\section*{Series-resistance law for diffusion-limited etchant supply}

\subsection*{Statement}

Etchant atoms are held at number density $n_0$ on a plane at distance $L$ from a planar surface. They diffuse through a gas at rest with diffusion coefficient $D$, and each atom that strikes the surface is lost there with probability $g$, where $0<g\le 1$. In the steady state the net flux of atoms into the surface is
\begin{equation}
J=\frac{n_0}{\dfrac{L}{D}+\dfrac{4(1-g/2)}{g\,v}},\qquad v=\sqrt{\frac{8k_BT}{\pi m}},
\label{eq:law}
\end{equation}
where $v$ is the mean thermal speed of atoms of mass $m$ at gas temperature $T$.

If all lost atoms form product, the etch rate is
\begin{equation}
r=\frac{J}{x\,N}.
\label{eq:rate}
\end{equation}
Here $N$ is the number density of film atoms of the counted kind, and $x$ is the number of etchant atoms lost per such film atom removed. Equation \eqref{eq:rate} is an atom balance: a film receding at speed $r$ gives up $Nr$ counted atoms per unit area and time, and these take up $xNr=J$ etchant atoms. If a fraction $y$ of the lost atoms forms product and the rest recombines, the same balance gives $r=yJ/(xN)$.

\textbf{Conventions.} The coordinate $z$ is the distance from the surface, so the surface lies at $z=0$ and the source plane at $z=L$. The velocity component $u$ is positive toward the surface, and so is the net flux $J$. The one-way fluxes $\Phi^+$ (toward the surface) and $\Phi^-$ (away from it) are both positive numbers, with $J=\Phi^+-\Phi^-$. A transport resistance is a density difference divided by the flux it drives, and its unit is s/m.

\textbf{Common premises.} The problem is steady and one-dimensional. Temperature and $D$ are uniform. Between source plane and surface, etchant atoms are neither created nor destroyed, and there is no bulk flow.

\subsection*{Reading the law}

The denominator of \eqref{eq:law} is the sum of a gas resistance and a surface resistance,
\begin{equation}
R_g=\frac{L}{D},\qquad R_s=\frac{4(1-g/2)}{g\,v}=\frac{4}{g\,v}-\frac{2}{v}.
\label{eq:res}
\end{equation}
For $R_s\ll R_g$ the flux tends to the supply limit $n_0D/L$. For $R_g\ll R_s$ it tends to $n_0/R_s$, the surface limit. The two resistances are equal at the loss probability
\begin{equation}
g_\times=\frac{4}{2+vL/D},
\label{eq:cross}
\end{equation}
which lies in the permitted range when $vL/D\ge 2$.

The relative response of the flux to a relative change of $g$, at fixed $n_0$, $L$, $D$ and $v$, follows by differentiating \eqref{eq:law}:
\begin{equation}
S=\frac{d\ln J}{d\ln g}=\frac{4/(g\,v)}{R_g+R_s}.
\label{eq:sens}
\end{equation}

The term $-2/v$ in \eqref{eq:res} corrects the relation $J=g\,n(0)\,v/4$, which would hold if the atoms at the surface had a full Maxwell distribution with no net drift. That relation gives a surface resistance $4/(gv)$. At $g=1$ this is twice the value in \eqref{eq:res}.

\subsection*{Model asher: O atoms over photoresist}

The model is an asher at 2 Torr with O atoms of mass 16 amu above a carbon-based resist. Its assumed parameters are a gas temperature of 500 K, an O-atom mole fraction of 0.05 at the source plane, a distance $L=$ 1 cm, a diffusion coefficient $D=$ 250 cm$^2$/s, a loss probability $g=$ 0.01, a carbon density $N=$ 5.0 × 10²² cm$^{-3}$ in the resist, and $x=$ 2 O atoms lost per carbon atom removed. All lost atoms are taken to form product. The results below belong to this model.

The ideal-gas law gives $n_0=$ 1.93 × 10¹⁵ cm$^{-3}$, and the mean speed is $v=$ 813 m/s. The resistances are $R_g=$ 0.400 s/m and $R_s=$ 0.489 s/m, so the surface holds the larger share. The flux is $J=$ 2.17 × 10¹⁷ cm$^{-2}$\,s$^{-1}$ and the etch rate is $r=$ 21.7 nm/s. The density at the surface, $JR_s$, is 0.550 of $n_0$. Equal resistances would require $g_\times=$ 0.0122.

With all other parameters kept, the loss probability acts as follows.

\begin{center}
\begin{tabular}{lllll}
$g$ & $R_s$ (s/m) & $J$ (cm$^{-2}$\,s$^{-1}$) & $r$ (nm/s) & $S$\\
\hline
0.001 & 4.92 & 3.63 × 10¹⁶ & 3.63 & 0.925\\
0.01 & 0.489 & 2.17 × 10¹⁷ & 21.7 & 0.553\\
0.1 & 0.0467 & 4.32 × 10¹⁷ & 43.2 & 0.110\\
1 & 0.00246 & 4.80 × 10¹⁷ & 48.0 & 0.0122
\end{tabular}
\end{center}

Down the table $S$ falls: the flux responds less and less to the surface as the gas takes over the resistance.

The loss probability $g$ is varied in the plot of the flux $J$, with $n_0=$ 1.93 × 10¹⁵ cm$^{-3}$, $L=$ 1 cm, $D=$ 250 cm$^2$/s and $v=$ 813 m/s held fixed. The flux follows the surface limit at small $g$ and bends over toward the supply limit at large $g$. The two limits cross at $g_\times$, where the flux is half of either.

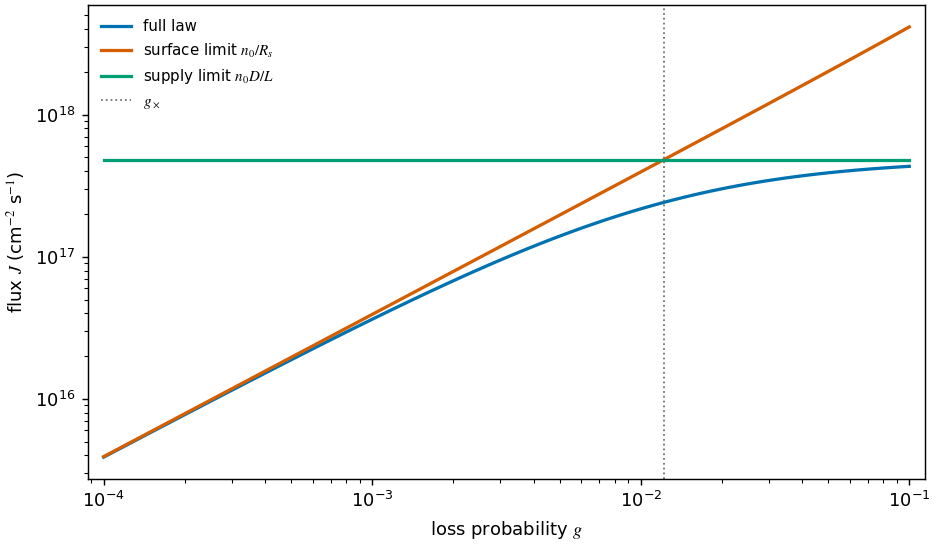

Pressure enters through both $n_0$ and $D$. Let the mole fraction $f$, the temperature and $g$ be fixed, and let $D=K/p$ with constant $K$. Then $n_0=fp/(k_BT)$, and \eqref{eq:law} becomes
\begin{equation}
J=\frac{f}{k_BT}\,\frac{p}{Lp/K+R_s}.
\label{eq:press}
\end{equation}
The flux rises with $p$ toward the limit $fK/(k_BTL)$. In the model, doubling the pressure multiplies the flux by 1.38, not by 2, because the gas resistance doubles along with the source density.

\subsection*{First derivation: diffusion equation and velocity moments}

\textbf{Step 1: the gas.} With $J$ positive toward the surface, that is, toward smaller $z$, Fick's law reads $J=D\,dn/dz$. In the steady state without volume sources or losses, $J$ does not depend on $z$. Integration from $0$ to $L$ gives
\begin{equation}
n_0-n_w=\frac{L}{D}\,J,\qquad n_w=n(0).
\label{eq:gas}
\end{equation}
One more relation between $n_w$ and $J$ is needed, and the surface supplies it.

\textbf{Step 2: the velocity distribution at the surface.} Let
\begin{equation}
M(u)=\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mu^2/(2k_BT)}
\end{equation}
be the normalised Maxwell distribution of one velocity component. A gas that carries a diffusive flux is described by a correction linear in $u$,
\begin{equation}
F(u)=n_w\,M(u)\,(1+a\,u),
\label{eq:lin}
\end{equation}
with a constant $a$. The correction is odd in $u$, so the integral of $F$ over all $u$ is $n_w$, as it must be. The net flux fixes $a$:
\begin{equation}
J=\int_{-\infty}^{\infty}u\,F\,du=n_w\,a\,\frac{k_BT}{m}.
\label{eq:a}
\end{equation}
The flux that strikes the surface contains the positive velocities. Two half-range integrals are required,
\begin{equation}
\int_0^\infty uM\,du=\sqrt{\frac{k_BT}{2\pi m}}=\frac{v}{4},\qquad
\int_0^\infty u^2M\,du=\frac{k_BT}{2m},
\label{eq:half}
\end{equation}
and with \eqref{eq:a} they give
\begin{equation}
\Phi^+=\frac{n_wv}{4}+n_wa\,\frac{k_BT}{2m}=\frac{n_wv}{4}+\frac{J}{2}.
\label{eq:plus}
\end{equation}
The departing flux is $\Phi^-=\Phi^+-J=n_wv/4-J/2$. Half of the net flux thus appears as an excess of arrivals and half as a deficit of departures.

\textbf{Step 3: loss at the surface.} A fraction $g$ of the arriving atoms is lost, so $J=g\,\Phi^+$. Inserting \eqref{eq:plus} and collecting $J$ gives
\begin{equation}
J\left(1-\frac{g}{2}\right)=\frac{g\,n_w\,v}{4}
\quad\Longrightarrow\quad
n_w=\frac{4(1-g/2)}{g\,v}\,J.
\label{eq:wall}
\end{equation}

\textbf{Step 4: the sum.} Adding \eqref{eq:gas} and \eqref{eq:wall} eliminates $n_w$:
\begin{equation}
n_0=\left[\frac{L}{D}+\frac{4(1-g/2)}{g\,v}\right]J.
\end{equation}
Division by the bracket gives \eqref{eq:law}.

The density profile is $n(z)=J(z/D+R_s)$. Continued behind the surface, this line reaches zero at the depth $DR_s$, which is 12.2 mm in the model asher. The surface therefore adds to the flux law the resistance of a gas layer of that thickness.

\subsection*{Second derivation: counting passages and returns}

This route follows single atoms. It uses neither a differential equation nor the linear distribution \eqref{eq:lin}.

\textbf{Step 1: streams and density.} Atoms crossing any plane parallel to the surface form two streams, one in each direction. Each stream is taken to have the half-range Maxwell distribution at temperature $T$. Its mean normal speed is the first integral in \eqref{eq:half} divided by $\int_0^\infty M\,du=1/2$, which is $v/2$. A stream of flux $\Phi$ therefore has density $2\Phi/v$, and the total density at the plane is
\begin{equation}
n=\frac{2}{v}\left(\Phi^++\Phi^-\right).
\label{eq:dens}
\end{equation}

\textbf{Step 2: a gas layer.} An atom entering a layer of thickness $s$ leaves through the far face with probability $\tau$ and through the face of entry with probability $\rho=1-\tau$. The probabilities are the same from both sides. Two adjoining layers pass an atom directly, or after any number of returns between them:
\begin{equation}
\tau_{12}=\tau_1\tau_2\sum_{k=0}^{\infty}(\rho_1\rho_2)^k=\frac{\tau_1\tau_2}{1-\rho_1\rho_2}.
\end{equation}
Since $1-\rho_1\rho_2=\tau_1+\tau_2-\tau_1\tau_2$, the quantity $b=\rho/\tau=1/\tau-1$ obeys
\begin{equation}
b_{12}=\frac{1}{\tau_1}+\frac{1}{\tau_2}-2=b_1+b_2.
\label{eq:add}
\end{equation}
In a uniform gas $b$ depends on thickness alone. It is additive and not negative, hence proportional to thickness: $b=s/\lambda$ with a constant length $\lambda$.

\textbf{Step 3: identifying $D$.} Let face A of the layer be on the source side and face B on the surface side. Counting the atoms that leave each face gives
\begin{equation}
\Phi_B^+=\tau\Phi_A^++\rho\Phi_B^-,\qquad
\Phi_A^-=\rho\Phi_A^++\tau\Phi_B^-.
\end{equation}
The net flux is $J=\Phi_A^+-\Phi_A^-=\tau(\Phi_A^+-\Phi_B^-)$. With \eqref{eq:dens} the density difference is
\begin{equation}
n_A-n_B=\frac{2}{v}(1+\rho-\tau)(\Phi_A^+-\Phi_B^-)
=\frac{4\rho}{v\,\tau}\,J=\frac{4s}{v\lambda}\,J,
\end{equation}
where $1-\tau=\rho$ was used. The flux is proportional to the density difference and inversely proportional to the thickness. This is Fick's law, with
\begin{equation}
D=\frac{v\lambda}{4},\qquad b(L)=\frac{vL}{4D}.
\label{eq:D}
\end{equation}

\textbf{Step 4: capture probability.} Now the layer of thickness $L$ lies between source plane and surface. An atom that crosses the source plane toward the surface first reaches the surface with probability $\tau$. At each impact it is lost with probability $g$. If it survives, the gas sends it back to the surface with probability $\rho$. The probability $P$ of loss before it recrosses the source plane is
\begin{equation}
P=g\,\tau\sum_{k=0}^{\infty}\left[(1-g)\rho\right]^k=\frac{g\,\tau}{1-(1-g)\rho}.
\end{equation}
The denominator equals $g+(1-g)\tau$, so that
\begin{equation}
\frac{1}{P}=\frac{1}{\tau}+\frac{1}{g}-1=b+\frac{1}{g}=\frac{vL}{4D}+\frac{1}{g}.
\label{eq:P}
\end{equation}
In the model asher $\tau=$ 0.0121 and $P=$ 0.00551. The second number is smaller, since an atom that reaches the surface can still escape.

\textbf{Step 5: the source plane.} Of the stream $\Phi^+$ entering at $z=L$, the part $J=P\Phi^+$ is lost and $\Phi^-=(1-P)\Phi^+$ returns. Atoms that cross the plane again are counted again in $\Phi^+$. The held density is, by \eqref{eq:dens},
\begin{equation}
n_0=\frac{2}{v}(2-P)\,\frac{J}{P}=\frac{4}{v}\left(\frac{1}{P}-\frac{1}{2}\right)J.
\end{equation}
Inserting \eqref{eq:P} gives
\begin{equation}
n_0=\left[\frac{L}{D}+\frac{4}{g\,v}-\frac{2}{v}\right]J
=\left[\frac{L}{D}+\frac{4(1-g/2)}{g\,v}\right]J,
\end{equation}
which is \eqref{eq:law} again.

For $L=0$ and $g=1$ this route has a direct check. No atom returns, so the density $n_0$ belongs to a single stream with mean normal speed $v/2$, and the flux must be $n_0v/2$. Equation \eqref{eq:law} gives this value.

\subsection*{What each route assumes}

Both routes rest on the common premises stated at the beginning. Their further premises differ.

\textbf{First derivation.}
\begin{itemize}
\item Fick's law holds with the same $D$ from the source plane down to the surface.
\item At the surface the distribution of the normal velocity is the Maxwell distribution times a factor linear in $u$, and the coefficient $a$ is constant.
\item The loss probability is the same for all arriving atoms, whatever their speed and angle. The condition at the surface is a balance of atom numbers.
\end{itemize}

\textbf{Second derivation.}
\begin{itemize}
\item At every plane considered, each stream has the half-range Maxwell distribution at the gas temperature. This includes the atoms that survive an impact and leave the surface.
\item The passage probability of a layer is therefore the same at each entry, whatever the atom did before. The geometric series depend on this.
\item The loss probability may vary with speed and angle. The quantity $g$ is then its average over the arriving stream, whose distribution is the same at each impact.
\item Fick's law is not presupposed. It follows from the additivity \eqref{eq:add}, and \eqref{eq:D} identifies its coefficient.
\end{itemize}

The two velocity distributions are different. Let $n^+$ and $n^-$ be the densities of atoms at the surface moving toward it and away from it. The linear form \eqref{eq:lin} gives $n^+-n^-=4J/(\pi v)$, whereas the two half-range streams give $n^+-n^-=2J/v$. Both closures nevertheless lead to $\Phi^+=n_wv/4+J/2$. The flux law depends on the distribution at the surface through this one relation, and so the two routes agree.